Dear colleague,

How does the alpha flux at your DRAM die respond when you raise the bismuth foil, widen it, thin it, warm it, or cover the die? For each change I argue the sign first and then calculate the size.

The foil is a disk of radius a and thickness t, parallel to the die, with its lower face at height h across a vacuum gap. The flux Φ is the number of alphas crossing unit area of the die per unit time, on the axis of the disk. If each arriving alpha causes an upset with one fixed probability, the soft-error rate of the cells there changes by the same factor as Φ. The emissivity J is one-sided: it counts the alphas leaving unit area of the lower face per unit time.

I model the Bi-212 as a uniform, isotropic emitter of q alphas per unit volume and time, and I compare all arrangements at the same instant of its decay. The alphas fly in straight lines and stop after a single path length R in bismuth. I ignore the rim, so that each point of the face emits like a point on an unbounded slab.

The flux under the disk

Let μ = cos θ, with θ the angle between a track and the axis. A fraction dμ/2 of the alphas starts within dμ, and an alpha born at depth z escapes if z ≤ Rμ. The emission per unit area, time and interval of μ is therefore

j(μ) = (q/2) min(t, Rμ),   (1)

and J is the integral of j from 0 to 1.

A ring of radius ρ on the face has area 2πρ dρ, lies at distance r = h/μ from the point of observation, and emits j/(2π) per unit area and solid angle. A small area dA of the die subtends the solid angle μ dA/r². The ring thus adds jμρ dρ/r² to the flux. Since ρ² = h²(1/μ² − 1), we have ρ dρ = h²|dμ|/μ³, and the contribution reduces to j|dμ|. Hence

Φ = ∫ j(μ) dμ from μ₀ to 1, with μ₀ = h/√(a² + h²).   (2)

The die collects the part of the emission that lies within the cone subtended by the disk.

For a thick foil, t ≥ R, equation (1) gives j = 2Jμ with J = J₀ = qR/4. This is Lambert's cosine law. For a thin source, t/R → 0, it gives the constant j = J = qt/2. Equation (2) then yields

Φ(thick) = J(1 − μ₀²) = J a²/(a² + h²),   (3)

Φ(thin) = J(1 − μ₀) = J[1 − h/√(a² + h²)].   (4)

At equal J the thick foil delivers more by the factor 1 + μ₀.

Take a = 10 mm, h = 5 mm and t = 100 µm. I assume the model values R = 20 µm and q = 2 × 10⁶ cm⁻³ s⁻¹, so the fluxes below belong to this model. The foil is thick, with J₀ = 1000 cm⁻² s⁻¹, μ₀ = 0.447 and Φ = 800 cm⁻² s⁻¹. A thin source of the same emissivity would give 553 cm⁻² s⁻¹. Each change below starts from this arrangement.

Raising the foil

The cone narrows, so the flux falls. The directions lost are the most oblique ones in the cone. They are the thick foil's weakest, whereas the thin source fills all directions equally, so the thin source should lose the larger fraction.

With dμ₀/d(ln h) = μ₀(1 − μ₀²), equations (3) and (4) give

d(ln Φ)/d(ln h) = −2μ₀² (thick), −μ₀(1 + μ₀) (thin).   (5)

The second exceeds the first in magnitude by μ₀(1 − μ₀), which is positive. The slopes here are −0.400 and −0.647. Doubling h lowers the thick foil's flux by 37.5% and the thin source's by 47.0%.

Widening the foil

At fixed J a wider disk adds emitting rings and removes none, so the flux rises. The geometry enters through the ratio h/a, so the slopes with respect to ln a are those of (5) with the sign reversed. Doubling a gains 17.6% for the thick foil and 37.0% for the thin source. Since Φ cannot exceed J, no widening gains the thick foil more than the fraction h²/a², here 25%.

Thinning the foil

Emitters deeper than R contribute nothing, so nothing changes until t falls below R. The first alphas to go missing are then those from the greatest depths, which escape near the normal and lie inside the cone. I therefore expect Φ to fall by a larger fraction than J.

Put τ = t/R ≤ 1. Equation (1) becomes j = 2J₀ min(τ, μ), and integration gives

J = J₀(2τ − τ²),

Φ = J₀(2τ − τ² − μ₀²) for τ ≥ μ₀,

Φ = 2J₀τ(1 − μ₀) for τ ≤ μ₀.   (6)

For τ ≥ μ₀ both J and Φ lose the same amount, J₀(1 − τ)², which is a larger fraction of the smaller quantity Φ. At t = 10 µm, J falls by 25% and Φ by 31.2%.

For τ ≤ μ₀ the ratio Φ/J is (1 − μ₀)/(1 − τ/2), which tends to the thin-source value of (4) as τ → 0. At t = 2 µm, J falls by 81% and Φ by 86.2%. If you measured J for this foil and inserted it in the thick-foil formula (3), you would overestimate the flux by the factor (1 + μ₀)(1 − τ/2) = 1.37, and underestimate the upset probability per alpha by the same factor.

Warming the foil

Let the foil expand freely and isotropically by a linear strain ε, with h held fixed and no emitters lost. I take the stopping power per atom as unchanged, so R varies inversely with the density while q varies in proportion to it. Their product, and with it J₀, stays the same. The disk widens at fixed emissivity, and the flux rises.

A thin active film on an inactive foil that expands alike should respond in the opposite way. All its emitters already contribute, and expansion moves them away from the axis. Its emissivity varies as (1 + ε)⁻². To first order in ε, the slopes (5) give

ΔΦ/Φ = +2μ₀²ε (thick),

ΔΦ/Φ = [μ₀(1 + μ₀) − 2]ε = −(1 − μ₀)(2 + μ₀)ε (thin).   (7)

The mean linear expansion coefficient of polycrystalline bismuth is 13.4 ppm/K at 293 K (compiled value, Kaye and Laby). Holding it constant over a warming of 50 K gives ε = 670 ppm. The thick foil's flux rises by 268 ppm, and the film's falls by 906 ppm.

Covering the die

Now put absorption between the thick foil and the cells. Let a layer on the die use up as much range as a thickness d < R of bismuth, and ignore its geometric thickness against h. The flux beneath it must fall. Oblique tracks suffer most, because their path in the layer is longest. Those are also the tracks that raising the foil removes, so a cover that stops them should make the flux insensitive to height.

An alpha now arrives if (z + d)/μ ≤ R. With δ = d/R, the function j in (2) is replaced by 2J₀(μ − δ) for μ > δ and by zero otherwise. Hence

Φ = J₀(1 − μ₀)(1 + μ₀ − 2δ) for δ ≤ μ₀,

Φ = J₀(1 − δ)² for δ ≥ μ₀.   (8)

An assumed cover with d = 5 µm falls in the first case and lowers the flux by the fraction 2δ/(1 + μ₀), or 34.5%. An assumed cover with d = 12 µm falls in the second and lowers it by 80%. In that case neither a nor h appears in the flux, because the cover admits a narrower cone than the disk subtends. The two cones coincide when μ₀ = δ, at h = aδ/√(1 − δ²). Under the thicker cover you should therefore find a constant flux of 160 cm⁻² s⁻¹ as you raise the foil to 7.50 mm, and a falling flux above that height.

The two cases of (8) meet where the cones coincide, as the plot of Φ against h shows for the thick foil with a = 10 mm and J₀ = 1000 cm⁻² s⁻¹. The flux at the bare die, given by (3), falls as soon as the foil is raised. Under the 5 µm cover it stays constant up to h = 2.58 mm, and under the 12 µm cover the plateau is lower and extends to 7.50 mm.

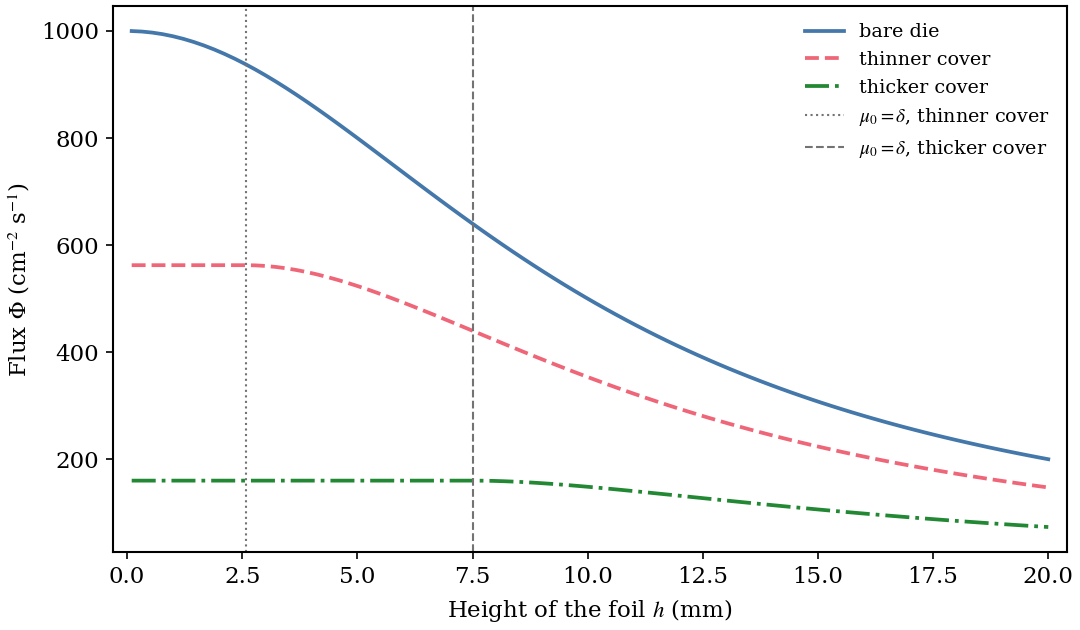

